# Response of a tungsten crack-stop to changes in a silicon nitride stack

## Question

A silicon nitride stack lies between two thinned silicon layers. An edge crack runs in the nitride towards a tungsten stop. The outer ends of the silicon layers are held at a fixed opening.

Reference state:

- Silicon thickness, each arm: $h$ = 20 µm. Total opening: $\delta$ = 10 µm.
- Starting crack length: $a_0$ = 200 µm. Near edge of the stop: $a_1$ = 260 µm. Stop width: $w$ = 10 µm.
- Assumed nitride toughness: $G_c$ = 5 J/m². Assumed stop toughness: $G_s$ = 25 J/m².

How does the stop toughness needed for a guaranteed catch respond to each change below, made alone?

1. The opening rises to 11 µm.
2. The nitride toughness rises to an assumed 6 J/m².
3. The near edge of the stop moves to 280 µm, at the same stop width.
4. The stop is widened to 20 µm, with its near edge in place.
5. The starting crack is lengthened to 210 µm, first at the same opening, then at the same overload $n=G(a_0)/G_c$.

## Premises and conventions

- Crack lengths are measured from the loaded ends. Energies are per unit length of crack front, in J/m. Toughness is energy per unit area of crack advance.
- The arms are slender, narrow, linear elastic beams along [100], clamped at the crack front. The nitride and the stop store no elastic energy in the model.
- The crack starts from rest at a blunt notch, which holds it at $n>1$. Its release adds no energy.
- The ends do not move during the run, so the grips do no work.
- $G_c$ and $G_s$ do not depend on crack speed. The stop spans the whole front, and the crack must cut through it.

## Result to be used

**Elastic energy.** Let $x$ run from the crack front to the loaded end. Each arm has the static deflection

$$v(x)=\frac{\delta}{2}\,\frac{3ax^2-x^3}{2a^3}.$$

The bending energy of both arms is

$$U(a)=2\int_0^a \frac12\,\frac{Eh^3}{12}\,(v'')^2\,dx=\frac{Eh^3\delta^2}{16a^3}.$$

Hence, at fixed opening,

$$G(a)=-\frac{dU}{da}=\frac{A}{a^4},\qquad A=\frac{3Eh^3\delta^2}{16}=nG_ca_0^4 .$$

**Energy bound.** Write $b=a_1+w$ for the far edge of the stop. To reach $b$, the crack must pay $G_c(a_1-a_0)+G_sw$. At that moment the strain energy is at least $U(b)$, because the static shape has the least bending energy at given $a$ and $\delta$. Kinetic energy and losses are not negative. The payment therefore cannot exceed $U(a_0)-U(b)$. The crack cannot cross if

$$G_sw>D,\qquad D=\frac{A}{3}\left(\frac1{a_0^3}-\frac1{b^3}\right)-G_c(a_1-a_0).$$

$D$ is the energy demand on the stop. The required toughness is $\Gamma=D/w$, and $G_s>\Gamma$ guarantees the catch. If $G_s<\Gamma$, this bound does not exclude crossing.

## Reference state in numbers

For uniaxial stress along [100] in a cubic crystal,

$$E=\frac{(C_{11}-C_{12})(C_{11}+2C_{12})}{C_{11}+C_{12}}.$$

Silicon has $C_{11}$ = 165.64 GPa and $C_{12}$ = 63.94 GPa (compiled values, Oses 2018). This gives $E$ = 130 GPa.

- Driving force at the start: $G(a_0)$ = 12.2 J/m², so $n$ = 2.44.
- Length at which $G=G_c$: $a_*=a_0n^{1/4}$ = 250 µm. Before $a_*$ the run gains surplus energy; beyond it, nitride costs more than the arms release.
- Released energy up to $b$: 4.82 × 10⁻⁴ J/m. Demand after payment for the nitride: $D$ = 1.82 × 10⁻⁴ J/m.
- Required toughness: $\Gamma$ = 18.2 J/m².

The assumed stop exceeds $\Gamma$, so the catch is guaranteed in the model. The greatest penetration $z$ allowed by energy follows from

$$\frac A3\left[\frac1{a_0^3}-\frac1{(a_1+z)^3}\right]-G_c(a_1-a_0)=G_sz,$$

which gives $z$ = 6.82 µm, less than the stop width.

## Change 1: larger opening

**Reasoning.** The release scales as $\delta^2$. The payment to the nitride stays the same. The whole extra release falls on the stop, so $\Gamma$ rises. Its relative rise exceeds that of $\delta^2$, because $D$ is smaller than the release from which it is left over.

**Calculation.** With $\delta'$ for the new opening,

$$\Delta\Gamma=\left(\frac{\delta'^2}{\delta^2}-1\right)\frac{A}{3w}\left(\frac1{a_0^3}-\frac1{b^3}\right).$$

The change is 10.1 J/m², to $\Gamma$ = 28.4 J/m². The opening rises by 10 %, its square by 21 %, and the required toughness by 55.5 %.

The assumed stop now lies below $\Gamma$: the guarantee is lost. At the same $G_s$ it returns for a width above 11.6 µm, found from the penetration equation with the new $A$.

## Change 2: tougher nitride

**Reasoning.** At fixed opening the arms release the same energy. A tougher nitride takes more of it before the stop, so $\Gamma$ falls. The form $nG_ca_0^4$ can mislead here: $n$ falls as $1/G_c$, and the product stays fixed.

**Calculation.** $D$ is linear in $G_c$ at fixed $A$:

$$\Delta\Gamma=-\frac{a_1-a_0}{w}\,\Delta G_c .$$

The factor $(a_1-a_0)/w$ is 6: the nitride path is that many times longer than the stop path. The change is −6 J/m², to $\Gamma$ = 12.2 J/m².

Had $n$ been held instead, $D$ would be proportional to $G_c$, and $\Gamma$ would rise to 21.9 J/m². That case needs a larger opening as well as a tougher nitride.

## Change 3: stop farther from the start

**Reasoning.** An outward shift adds nitride to the path, at a cost $G_c$ per unit length. It also moves the far edge outward, which adds a release $G(b)$ per unit length. Since $b>a_*$, the cost is larger, and $\Gamma$ falls.

**Calculation.**

$$\left(\frac{\partial D}{\partial a_1}\right)_w=G(b)-G_c .$$

In the reference state $G(b)$ = 3.67 J/m², below $G_c$. The full formula gives a change of −3.63 J/m², to $\Gamma$ = 14.6 J/m².

The derivative vanishes at $b=a_*$, and the second derivative, $-4A/b^5$, is negative. For this stop width the worst position thus has its far edge at $a_*$, with $\Gamma$ = 19.7 J/m².

## Change 4: wider stop

**Reasoning.** Let $K_1=U(a_0)-U(a_1)-G_c(a_1-a_0)$ be the surplus at the near edge. Then

$$\Gamma=\frac{K_1}{w}+\frac1w\int_{a_1}^{a_1+w}G(a)\,da .$$

Here $K_1>0$. A wider stop spreads this surplus over more length, and the mean of the decreasing function $G$ also falls. So $\Gamma$ falls. The total demand $D=\Gamma w$ rises, because the arms keep releasing energy while the crack is in the stop. Doubling the width therefore lowers $\Gamma$ by less than half.

**Calculation.**

$$\frac{\partial D}{\partial w}=G(b),\qquad \frac{\partial\Gamma}{\partial w}=\frac{G(b)-\Gamma}{w}.$$

The required toughness changes by −7.41 J/m², to 10.8 J/m². The demand rises from 1.82 × 10⁻⁴ J/m to 2.16 × 10⁻⁴ J/m.

## Change 5: longer starting crack

**Reasoning at the same opening.** The longer start removes the first stretch of the run. There $G>G_c$, so that stretch would have supplied surplus energy. Without it, $\Gamma$ falls.

**Calculation.**

$$\left(\frac{\partial D}{\partial a_0}\right)_{\delta}=G_c-G(a_0)=-(n-1)G_c .$$

The full formula gives a change of −6.07 J/m², to $\Gamma$ = 12.2 J/m².

**Reasoning at the same overload.** Fixed $n$ requires $\delta\propto a_0^2$. The opening must rise to 11.0 µm. Change 1 shows that a larger opening raises the demand, and the first half of change 5 shows that a longer start lowers it. The two effects compete, so the sign needs the derivative.

**Calculation.**

$$\left(\frac{\partial D}{\partial a_0}\right)_{n}=G_c\left\{1+\frac n3\left[1-4\left(\frac{a_0}{b}\right)^3\right]\right\}.$$

The factor in braces is 0.491 in the reference state. It is positive: the opening wins. The full formula gives a change of 1.95 J/m², to $\Gamma$ = 20.2 J/m².

The starting crack length $a_0$ is varied in the plot of $\Gamma$, once at the fixed opening $\delta$ = 10 µm and once at the fixed overload $n$ = 2.44; both curves have $G_c$ = 5 J/m², $a_1$ = 260 µm and $w$ = 10 µm. From their common value at the reference start, the required toughness falls at the same opening and rises more gently at the same overload.

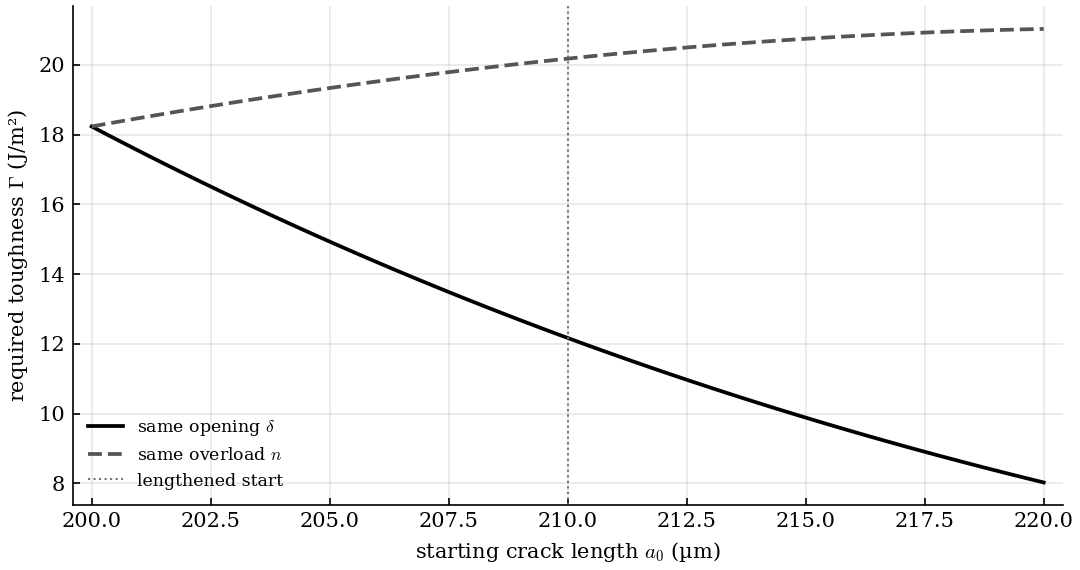

## Answers

| Change, made alone | Held fixed | $\Delta\Gamma$ (J/m²) | New $\Gamma$ (J/m²) |
|---|---|---:|---:|
| Larger opening | $G_c$, geometry | 10.1 | 28.4 |
| Tougher nitride | opening, geometry | −6 | 12.2 |
| Stop farther out | opening, $w$ | −3.63 | 14.6 |
| Wider stop | opening, $a_1$ | −7.41 | 10.8 |
| Longer start | opening, $a_1$, $w$ | −6.07 | 12.2 |
| Longer start | overload $n$, $a_1$, $w$ | 1.95 | 20.2 |

These are results of the model with its assumed toughnesses. Of the six cases, the larger opening alone lifts $\Gamma$ above the assumed $G_s$. The two last rows have opposite signs: a prediction for a longer starting crack must state whether the opening or the overload is held.